# Two constrictions in series on a $\nu=1$ edge: do I add amplitudes or probabilities?

**Question.** I am modelling a Hall bar at filling factor $\nu=1$ with two constrictions, one after the other. Each edge carries one channel. Constriction 1 alone transmits with probability $T_1$, constriction 2 alone with $T_2$, and whatever is not transmitted is reflected into the opposite edge.

If I follow an electron bouncing between the constrictions and add amplitudes, I get a transmission that depends on a phase. If I add probabilities, the phase is gone and the ratio $R/T$ seems to be additive. I have three questions:

1. What are the two formulas, and is the second one the phase average of the first?
2. Can they be obtained without summing over bounces? I would like a check that does not share the same series.
3. For a long row of constrictions I then find $T=L_0/(L+L_0)$. Does this also describe a fully coherent row after averaging over all its phases?

---

**Answer.** With $R_j=1-T_j$ and $\theta$ the phase of one round trip between the constrictions,

$$T_{\rm coh}(\theta)=\frac{T_1T_2}{1+R_1R_2-2\sqrt{R_1R_2}\cos\theta},\qquad T_{\rm inc}=\frac{T_1T_2}{1-R_1R_2}.$$

The second is the average of the first over a uniform $\theta$. It makes $R/T$ additive, which gives $T=L_0/(L+L_0)$ for a row of identical, evenly spaced constrictions whose probabilities are added. The answer to your third question is no: the phase average of a coherent row with three or more constrictions is smaller. Two derivations follow, the first with bounces and the second without.

## Conventions

The upper edge runs to the right and the lower edge to the left. Electrons are non-interacting and scatter elastically, and amplitudes are normalised to unit flux. At constriction $j$, let $a_\pm$ be the right- and left-moving amplitudes on its left side and $b_\pm$ those on its right side. Then

$$\begin{pmatrix}a_-\\ b_+\end{pmatrix}=\begin{pmatrix}r_j&t_j'\\ t_j&r_j'\end{pmatrix}\begin{pmatrix}a_+\\ b_-\end{pmatrix}.\tag{1}$$

Flux conservation makes this matrix unitary, so $|t_j|^2=|t_j'|^2=T_j$ and $|r_j|^2=|r_j'|^2=R_j$. No time-reversal symmetry is used, so $t_j$ and $t_j'$ may have different phases. I take $0<T_j\le1$.

Between the constrictions, an electron gains the phase $\varphi_u$ along the upper edge and $\varphi_d$ along the lower edge, each including the contribution of the vector potential. Define

$$\rho=\sqrt{R_1R_2}<1,\qquad r_1'r_2\,e^{i(\varphi_u+\varphi_d)}=\rho\,e^{i\theta}.\tag{2}$$

Thus $\theta$ contains both propagation phases and both reflection phases.

## Derivation 1: sum over bounces

**Amplitudes.** An electron arriving from the left can pass constriction 1, make $n$ round trips, and leave through constriction 2. Each round trip is a reflection at constriction 2, a run along the lower edge, a reflection at constriction 1 and a run along the upper edge. The amplitude of this path is

$$A_n=t_1t_2e^{i\varphi_u}\left(\rho e^{i\theta}\right)^n,\qquad n=0,1,2,\dots$$

Since $\rho<1$, the geometric series converges:

$$t=\sum_{n=0}^\infty A_n=\frac{t_1t_2e^{i\varphi_u}}{1-\rho e^{i\theta}}.$$

With $|1-\rho e^{i\theta}|^2=1+\rho^2-2\rho\cos\theta$, the squared modulus is

$$T_{\rm coh}(\theta)=\frac{T_1T_2}{1+R_1R_2-2\sqrt{R_1R_2}\cos\theta}.\tag{3}$$

**Probabilities.** If paths with different $n$ do not interfere, their probabilities $|A_n|^2=T_1T_2(R_1R_2)^n$ add:

$$T_{\rm inc}=\sum_{n=0}^\infty T_1T_2(R_1R_2)^n=\frac{T_1T_2}{1-R_1R_2}.\tag{4}$$

**Phase average.** Before the sum is carried out, the coherent probability is

$$T_{\rm coh}(\theta)=T_1T_2\sum_{n,m=0}^\infty\rho^{\,n+m}e^{i(n-m)\theta}.$$

The double series converges absolutely and uniformly in $\theta$, so it can be averaged term by term. A uniform average over $0\le\theta<2\pi$ removes each term with $n\ne m$ and leaves $T_1T_2\sum_n\rho^{2n}$, which is the series in (4). Hence

$$\frac1{2\pi}\int_0^{2\pi}T_{\rm coh}(\theta)\,d\theta=T_{\rm inc}.\tag{5}$$

**Additivity.** Let $R_{\rm inc}=1-T_{\rm inc}$. Because $T_1T_2=1-R_1-R_2+R_1R_2$,

$$1-R_1R_2-T_1T_2=R_1+R_2-2R_1R_2=R_1T_2+R_2T_1.$$

Division by $T_1T_2$ gives

$$\frac{R_{\rm inc}}{T_{\rm inc}}=\frac{R_1}{T_1}+\frac{R_2}{T_2}.\tag{6}$$

**Row of constrictions.** Equation (4) is unchanged when 1 and 2 are exchanged, so the pair transmits equally from both sides. It can therefore stand in for a single constriction when the next one is added. By induction, $N$ identical constrictions with transmission $T_1$ and reflection $R_1>0$ have $R_N/T_N=NR_1/T_1$. With one constriction per length $s$ and $L=Ns$,

$$T_N=\frac{L_0}{L+L_0},\qquad L_0=s\,\frac{T_1}{R_1}.\tag{7}$$

## Derivation 2: matching and flux balance

**Amplitudes.** Solve (1) for the amplitudes on the right in terms of those on the left:

$$\begin{pmatrix}b_+\\ b_-\end{pmatrix}=M_j\begin{pmatrix}a_+\\ a_-\end{pmatrix},\qquad M_j=\begin{pmatrix}t_j-r_jr_j'/t_j'&r_j'/t_j'\\ -r_j/t_j'&1/t_j'\end{pmatrix}.$$

The stretch between the constrictions has the matrix $P={\rm diag}(e^{i\varphi_u},e^{-i\varphi_d})$. The minus sign appears because the lower edge runs from right to left. The complete device has $M=M_2PM_1$, whose lower right entry is

$$M_{22}=-\frac{r_2}{t_2'}\,e^{i\varphi_u}\,\frac{r_1'}{t_1'}+\frac{e^{-i\varphi_d}}{t_1't_2'}=\frac{e^{-i\varphi_d}}{t_1't_2'}\left(1-\rho e^{i\theta}\right).$$

The device as a whole also has a unitary scattering matrix of the form (1), so $M_{22}=1/t'$ and $T_{\rm coh}=|t'|^2=1/|M_{22}|^2$. This is (3), obtained from one product of matrices.

**Probabilities.** Now let the phase be erased on each stretch between constrictions, without loss of electrons. Number the stretches $0,1,\dots,N$ from left to right, and let $u_j$ and $d_j$ be the occupations of the upper and lower edge on stretch $j$ at a given energy. Without interference terms, constriction $j$ gives

$$u_j=T_ju_{j-1}+R_jd_j,\qquad d_{j-1}=R_ju_{j-1}+T_jd_j.$$

Subtraction shows that the net flux is the same on both sides:

$$J=u_{j-1}-d_{j-1}=u_j-d_j=T_j(u_{j-1}-d_j).$$

The upper-edge occupation drops across the constriction by

$$u_{j-1}-u_j=R_j(u_{j-1}-d_j)=\frac{R_j}{T_j}\,J.\tag{8}$$

So $R_j/T_j$ acts as a series resistance: one common flux passes through all constrictions, and the drops add. Inject from the left, $u_0=1$, with nothing arriving from the right, $d_N=0$. Then $J=u_N=T_N$, where $T_N$ denotes the transmission of the complete row, and the sum of (8) over $j$ is

$$\frac{1-T_N}{T_N}=\sum_{j=1}^N\frac{R_j}{T_j}.\tag{9}$$

Here additivity comes first. For two constrictions,

$$\frac1{T_{\rm inc}}=1+\frac{R_1}{T_1}+\frac{R_2}{T_2}=\frac{(T_1+R_1)(T_2+R_2)-R_1R_2}{T_1T_2}=\frac{1-R_1R_2}{T_1T_2},$$

which is (4). For identical constrictions, (9) gives (7) directly.

**Phase average.** Put $z=e^{i\theta}$ in the average of (3). On the unit circle,

$$\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{1+\rho^2-2\rho\cos\theta}=\frac1{2\pi i}\oint\frac{dz}{(1-\rho z)(z-\rho)}=\frac1{1-\rho^2}.$$

The pole at $z=\rho$ lies inside the circle, and the factor $1-\rho z$ has no zero there. Multiplication by $T_1T_2$ reproduces (5).

## Why a coherent row is different

From (3), the coherent ratio is

$$\frac{1-T_{\rm coh}}{T_{\rm coh}}=\frac{R_1+R_2-2\rho\cos\theta}{T_1T_2}.$$

It equals $R_1/T_1+R_2/T_2$ when $\cos\theta=\rho$, and for $\rho>0$ it differs at other values of $\cos\theta$. The phase average restores additivity if you average $T$ first and form the ratio afterwards.

With a third constriction, even averaging $T$ first does not restore additivity. Hold the first phase $\theta$ fixed, so that the first pair transmits with $x=T_{\rm coh}(\theta)$. Averaging over an independent, uniform phase of the second loop gives, by (5),

$$g(x)=\frac{xT_3}{1-(1-x)R_3}=\frac{xT_3}{T_3+R_3x},\qquad g''(x)=-\frac{2T_3^2R_3}{(T_3+R_3x)^3}.$$

For $R_3>0$ the function is strictly concave, and for $\rho>0$ the value $x$ varies with $\theta$. Jensen's inequality then gives

$$\langle g(T_{\rm coh})\rangle<g(\langle T_{\rm coh}\rangle)=g(T_{\rm inc}).$$

The right-hand side is the result of adding probabilities for all three. The fully coherent row therefore has a smaller average transmission, and (7) does not describe it.

## A numerical example

Take $T_1=$ 0.5 and $T_2=$ 0.4.

| Quantity | Transmission |
|---|---|
| Coherent, $\theta=0$ | 0.978 |
| Coherent, $\theta=\pi$ | 0.0835 |
| Probabilities added | 0.286 |

The separate ratios $R_j/T_j$ are 1 and 1.50. Their sum, 2.50, is the ratio belonging to the last row of the table.

The coherent transmission rises above the incoherent value only in a peak around $\theta=0$, between the two phases at which $\cos\theta=\rho$. The curve shows $T_{\rm coh}(\theta)$ from (3) over one full turn of the phase, with $T_1=$ 0.5 and $T_2=$ 0.4 held fixed. The horizontal line is $T_{\rm inc}$, which is also the average of the curve.

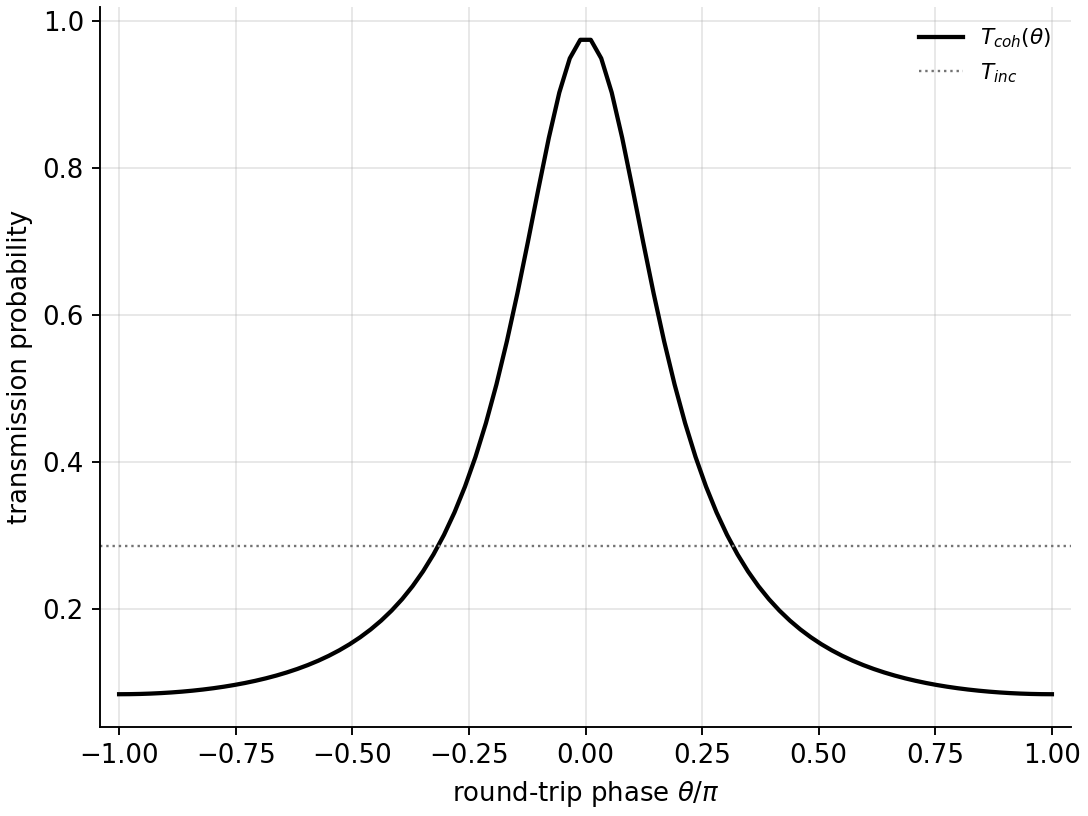

A third constriction identical to the second gives 0.200 when probabilities are added. The same three constrictions, kept coherent and averaged over two independent phases, give 0.171.

For a row of 8 constrictions, each with transmission 0.9 and one per 2000 nm, adding probabilities gives $L_0=$ 18000 nm and $T_N=$ 0.529.

You can also obtain the phase average without erasing any phase. Suppose that $T_1$, $T_2$, the phases of $r_1'$ and $r_2$, and the edge velocity $v$ do not depend on energy, and that the bias leaves the potential in the loop unchanged. Around a loop of perimeter $\ell$,

$$\theta(E)=\theta(0)+\frac{\ell E}{\hbar v}.$$

One full turn of $\theta$ takes the energy $\Delta E=hv/\ell$. For an assumed perimeter of 4000 nm and an assumed velocity of 1.0 × 10⁵ m/s, this is 0.103 meV. At zero temperature, a bias window of exactly this width carries the current

$$I=\frac eh\int_{\Delta E}T_{\rm coh}(\theta(E))\,dE=\frac eh\,\Delta E\,T_{\rm inc},$$

which is 1.14 nA in this model. A current equal to the incoherent one over this window is therefore no proof that coherence has been lost.

## What each derivation assumes

**Both** assume one channel per edge, elastic scattering of non-interacting electrons at the constrictions, and no transfer between the edges except at the constrictions. The phase average also assumes that $\theta$ is uniformly distributed while $T_1$ and $T_2$ stay fixed.

**Derivation 1, bounces:**

- The amplitude of a path is the product of the amplitudes of its steps.
- The series converges, which requires $R_1R_2<1$. One constriction may even be closed; the sum then gives $T=0$.
- For (4), paths with different numbers of round trips do not interfere.
- For the row (7), this loss of interference applies again each time a constriction is added. Averaging the final coherent probability is a different operation.

**Derivation 2, matching and balance:**

- The state is stationary, so amplitudes or occupations can be matched without following the electron in time.
- Both $t_1'$ and $t_2'$ are non-zero, since $M_j$ and the ratio $R_j/T_j$ contain them in the denominator.
- For (8), the waves arriving at a constriction from its two sides have no fixed relative phase, so their occupations combine linearly.
- Phase erasure conserves the flux on each edge at each energy. It does not turn electrons back between constrictions.

The choice between the formulas thus depends on the phase between successive scatterings: use (3) if it is kept and fixed, and (4) if it is erased or, for two constrictions, averaged uniformly.